STEPS ALLOWED BY THE WOLFE CONDITIONS: A STRETCHED LiH BOND

Problem

A geometry optimiser stands at a point where the energy gradient is g₀. It moves along a direction p by the displacement s = a p, where p is a length and the step a > 0 is a pure number. Write φ(a) for the energy along this line. Its slope is φ′(a) = g·p, with g the gradient at the displaced point, and both φ and φ′ are energies. The direction points downhill: φ′(0) = g₀·p < 0.

For constants 0 < c₁ < c₂ < 1, the Wolfe conditions are

(W1) sufficient decrease: φ(a) ≤ φ(0) + c₁ a φ′(0),

(W2) curvature: φ′(a) ≥ c₂ φ′(0).

The strong form keeps (W1) and replaces (W2) by

(W3) |φ′(a)| ≤ c₂ |φ′(0)|.

Model the LiH molecule by one coordinate, the bond length r, with the Morse energy

E(r) = D (1 − x)², where x = exp[−β(r − rₑ)].

The parameters are assumed round values: D = 2.5 eV, β = 1.1 Å⁻¹ and rₑ = 1.6 Å. All numerical results belong to this model. The search starts at r₀ = 3.0 Å and uses c₁ = 0.01 and c₂ = 0.9. Its direction is p = −g₀/B, where B is an estimate of the curvature, with the assumed initial value B₀ = 5 eV/Å². After a step that changes the gradient by y = g − g₀, the estimate is renewed by the secant equation B s = y.

(a) Derive the accepted steps on a line of constant positive curvature, in terms of its minimiser a*. When is a* itself accepted?

(b) Show that on any differentiable surface (W2) makes s·y positive.

(c) Show that r₀ lies beyond the inflection point, and find the accepted steps on the Morse line.

(d) Try a = 1 and double the step while (W1) holds and (W2) fails. Find the step at which this stops and the new estimate B₁.

(e) In the harmonic well that has the Morse curvature at rₑ, decide whether a = 1 is accepted with B₀ and with B₁.

Solution

Step 1. The interval on a parabola

Put m = |g₀·p| and let the curvature φ″ = κ > 0 be constant. Then

φ(a) = φ(0) − m a + κa²/2 and φ′(a) = −m + κa.

The slope vanishes at a* = m/κ. Since m and κ are both energies, a* is a pure number.

Predict: one of (W1) and (W2) forbids long steps and the other forbids short ones. Which does which?

Insert the parabola in (W1):

−m a + κa²/2 ≤ −c₁ m a.

Division by a > 0 leaves κa/2 ≤ (1 − c₁)m, that is, a ≤ 2(1 − c₁)a*. Sufficient decrease forbids long steps.

Condition (W2) reads −m + κa ≥ −c₂m, that is, a ≥ (1 − c₂)a*. It forbids short steps. Together they give

(1 − c₂) a* ≤ a ≤ 2(1 − c₁) a*.   (1)

This interval is not empty, because c₁ < c₂ < 1 implies 1 − c₂ < 1 − c₁ < 2(1 − c₁).

Condition (W3) is (W2) together with an upper limit on the slope, −m + κa ≤ c₂m. The strong form therefore adds

a ≤ (1 + c₂) a*.   (2)

With the given constants, a/a* may run from 0.100 to 1.98, and in the strong form from 0.100 to 1.90.

Predict: can a choice of c₁ make the conditions reject the minimiser itself?

At a* the slope is zero, so (W2) and (W3) hold. The energy has fallen by m a* − κa*²/2 = m a*/2, while (W1) demands a fall of at least c₁ m a*. On a parabola, the minimiser is therefore accepted if and only if

c₁ ≤ 1/2.   (3)

Step 2. What the curvature condition guarantees

Now drop the parabola and take any differentiable energy, in any number of coordinates.

Predict: the product s·y contains the gradients at both ends of the step. Which of the conditions bounds it, and from which side?

Since s = a p,

s·y = a (g·p − g₀·p) = a [φ′(a) − φ′(0)].

By (W2) the bracket is at least (c₂ − 1)φ′(0), and φ′(0) = −|g₀·p|. Hence

s·y ≥ (1 − c₂) a |g₀·p| > 0.   (4)

No premise about the sign of φ″ was used. The secant equation gives s·y = s·Bs, so a positive definite B requires s·y > 0. In one coordinate the new estimate is B = y/s = s y/s², which has the sign of s y. A step that satisfies (W2) thus yields a positive estimate, and the next direction −g/B points downhill wherever g ≠ 0.

Step 3. The starting point on the Morse curve

From dx/dr = −βx follow

g(r) = E′(r) = 2Dβ q(x), with q(x) = x(1 − x),

E″(r) = 2Dβ² x(2x − 1).

The curvature changes sign at x = 1/2, which is the inflection point

rᵢ = rₑ + (ln 2)/β = 2.23 Å.

The start at 3.0 Å lies beyond it. There x₀ = 0.214 and q₀ = q(x₀) = 0.168, and

E(r₀) = 1.54 eV, g₀ = 0.926 eV/Å, E″(r₀) = −0.741 eV/Å².

Predict: would Newton's step, which takes the local curvature for B, shorten or lengthen the bond?

It would change r by −g₀/E″(r₀) = +1.25 Å. The bond would lengthen and the energy would rise. The positive estimate B₀ gives a downhill direction instead:

p = −g₀/B₀ = −(0.926 eV/Å)/(5 eV/Å²) = −0.185 Å,

φ′(0) = g₀p = −0.172 eV.

Along this line r = r₀ + a p, so x grows with the step as x = x₀ exp(β|p|a). The inverse relation is

a = ln(x/x₀)/(β|p|), with β|p| = 0.204.   (5)

The energy is least at x = 1, where it vanishes, so the minimiser of the line is a* = (rₑ − r₀)/p = 7.56.

Step 4. The shortest accepted step

Predict: formula (1) with this a* would put the lower end at 0.756 and admit a = 1. Does (W2) admit a = 1 on the Morse line?

The curvature is not constant here, so we return to the condition itself. Dividing g p ≥ c₂g₀p by the negative number p reverses the inequality:

g ≤ c₂g₀, that is, q(x) ≤ c₂q₀.

The function q(x) is an inverted parabola with its maximum 1/4 at x = 1/2. The inequality fails between the two roots of x(1 − x) = c₂q₀, which are [1 ± √(1 − 4c₂q₀)]/2. The start x₀ lies between them, because q₀ > c₂q₀. As x grows along the line, (W2) first holds at the larger root and holds from there on:

xₗ = [1 + √(1 − 4c₂q₀)]/2 = 0.814.

By (5) the lower end is aₗ = 6.55, at a bond length of 1.79 Å. The unit step is rejected. Between r₀ and rᵢ the curve becomes steeper as the bond shortens, whereas (W2) asks for a slope that has flattened. Since xₗ > 1/2, every accepted step crosses the inflection point.

Step 5. The longest accepted step

Predict: which will stop the step first on the repulsive side, sufficient decrease or the strong condition?

The additional limit in (W3) is g p ≤ c₂g₀|p|, or q(x) ≥ −c₂q₀. The equation x(1 − x) = −c₂q₀ has one positive root, and x must not exceed it:

xₛ = [1 + √(1 + 4c₂q₀)]/2 = 1.13.

By (5) this is aₛ = 8.17, at a bond length of 1.49 Å.

For (W1), equation (5) gives a φ′(0) = −2Dq₀ ln(x/x₀). After division by D the condition becomes f(x) ≤ 0, with

f(x) = (1 − x)² − (1 − x₀)² + 2c₁q₀ ln(x/x₀).

This function vanishes at x₀, and its derivative is

f′(x) = (2/x)[c₁q₀ − q(x)].

The derivative is negative at x₀ and changes sign once for x > x₀. So f first falls and then rises, and it has at most one further zero. The values f(1) = −0.612 and f(2) = 0.390 bracket that zero, and solving numerically gives xᵤ = 1.78. By (5) this is aᵤ = 10.4, at a bond length of 1.08 Å.

The strong condition stops the step first. The accepted steps are

Wolfe: 6.55 ≤ a ≤ 10.4,

strong Wolfe: 6.55 ≤ a ≤ 8.17.

In units of a*, the first interval runs from 0.866 to 1.37 and the second from 0.866 to 1.08. Each lies inside its counterpart for the parabola in Step 1.

The step a runs along the horizontal axis of the plot, which shows the energy φ(a) and the nearly level limit set by (W1), for r₀ = 3.0 Å, p = −0.185 Å, c₁ = 0.01 and c₂ = 0.9. The energy lies below this limit all the way to the crossing at aᵤ = 10.4, but the slope has flattened enough for (W2) only from aₗ = 6.55 on, shortly before the minimum. The strong form ends the interval already at aₛ = 8.17 and so excludes most of the climb up the repulsive wall.

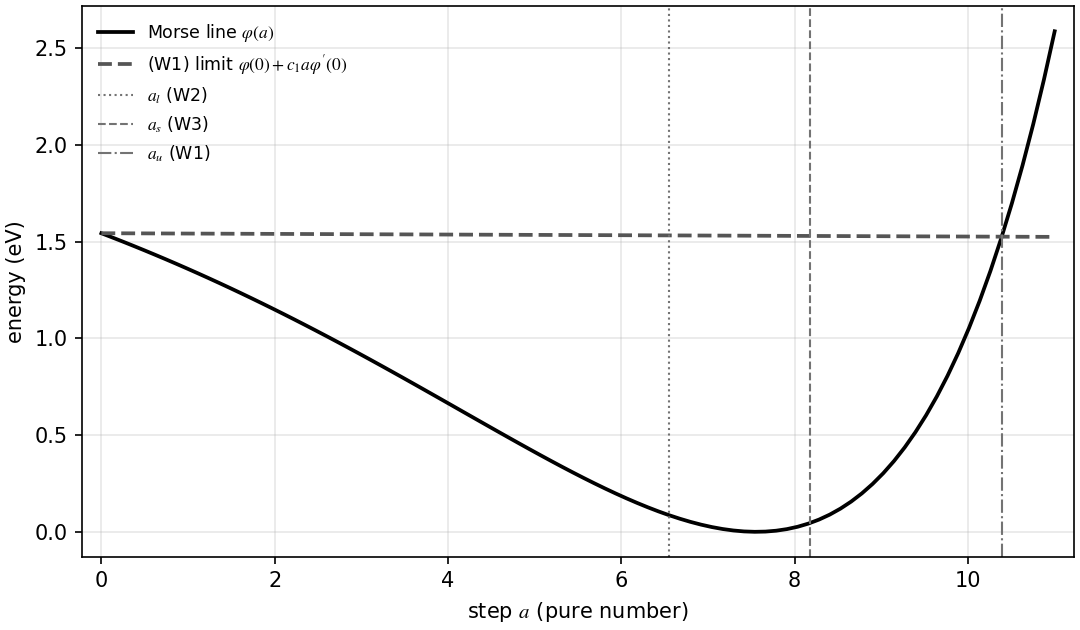

Predict: does the limit c₁ ≤ 1/2 of (3) carry over to this line?

At a* the energy has fallen by E(r₀), and a*|φ′(0)| = g₀(r₀ − rₑ). Condition (W1) accepts the minimiser when

c₁ ≤ E(r₀)/[g₀(r₀ − rₑ)] = (1 − x₀)/[2x₀ ln(1/x₀)] = 1.19.

This limit exceeds 1, because the mean gradient between rₑ and r₀, 1.10 eV/Å, is larger than g₀. From this start every permitted c₁ accepts the minimiser. The value 1/2 in (3) rests on the premise of constant curvature.

Step 6. Running the search

Predict: at which of a = 1, 2, 4, 8, … does the doubling stop, and what sign has s y at the earlier trials?

Each trial has r = r₀ + a p, s = a p and y = g − g₀:

a = 1: r = 2.81 Å, E = 1.36 eV, g = 1.07 eV/Å, s y = −0.0258 eV

a = 2: r = 2.63 Å, E = 1.15 eV, g = 1.20 eV/Å, s y = −0.102 eV

a = 4: r = 2.26 Å, E = 0.665 eV, g = 1.37 eV/Å, s y = −0.332 eV

a = 8: r = 1.52 Å, E = 0.0223 eV, g = −0.569 eV/Å, s y = 2.22 eV

All four steps are below aᵤ and satisfy (W1). The first three have g above c₂g₀ = 0.834 eV/Å and fail (W2). The step a = 8 lies between aₗ and aₛ, so the search stops there with the strong conditions satisfied too.

The product s y is negative while g > g₀. Since q(x) = q(1 − x), this is the range x₀ < x < 1 − x₀, or 0 < a < 6.37. A search that tested (W1) alone would have stopped at a = 1 with the estimate y/s = −0.752 eV/Å², and its next direction would have pointed uphill.

The accepted step has s = −1.48 Å and y = −1.50 eV/Å. Their product, 2.22 eV, exceeds the bound (4),

(1 − c₂) a |g₀p| = 0.100 × 8 × 0.172 eV = 0.137 eV.

The new estimate is

B₁ = y/s = (−1.50 eV/Å)/(−1.48 Å) = 1.01 eV/Å².

Because y is the integral of E″ over the displacement, B₁ is the mean curvature along the step. It is positive although the step began where E″ is negative.

Step 7. The unit step in the harmonic well

Take the energy k(r − rₑ)²/2, with k = E″(rₑ) = 2Dβ² = 6.05 eV/Å². Every line in this well is a parabola, so (1), (2) and (3) apply.

Predict: does the acceptance of a = 1 depend on how far from rₑ the step begins?

From any r ≠ rₑ the direction is p = −k(r − rₑ)/B. The minimum is reached when a p = rₑ − r, which gives a* = B/k at every starting distance. Setting a = 1 in (1) and multiplying by k/B shows that the unit step is accepted when

1 − c₂ ≤ k/B ≤ 2(1 − c₁),

and by (2) the strong form adds k/B ≤ 1 + c₂. For B = k the unit step is Newton's step and lands on the minimum; by (3), a choice c₁ > 1/2 would reject it.

With B₀ the ratio is k/B₀ = 1.21, and the unit step passes both forms. With B₁ the ratio is k/B₁ = 6.00, and the unit step fails (W1), because this ratio exceeds 2(1 − c₁) = 1.98. In this case a* = B₁/k = 0.167, and the accepted steps in the harmonic well are

Wolfe: 0.0167 ≤ a ≤ 0.330,

strong Wolfe: 0.0167 ≤ a ≤ 0.317.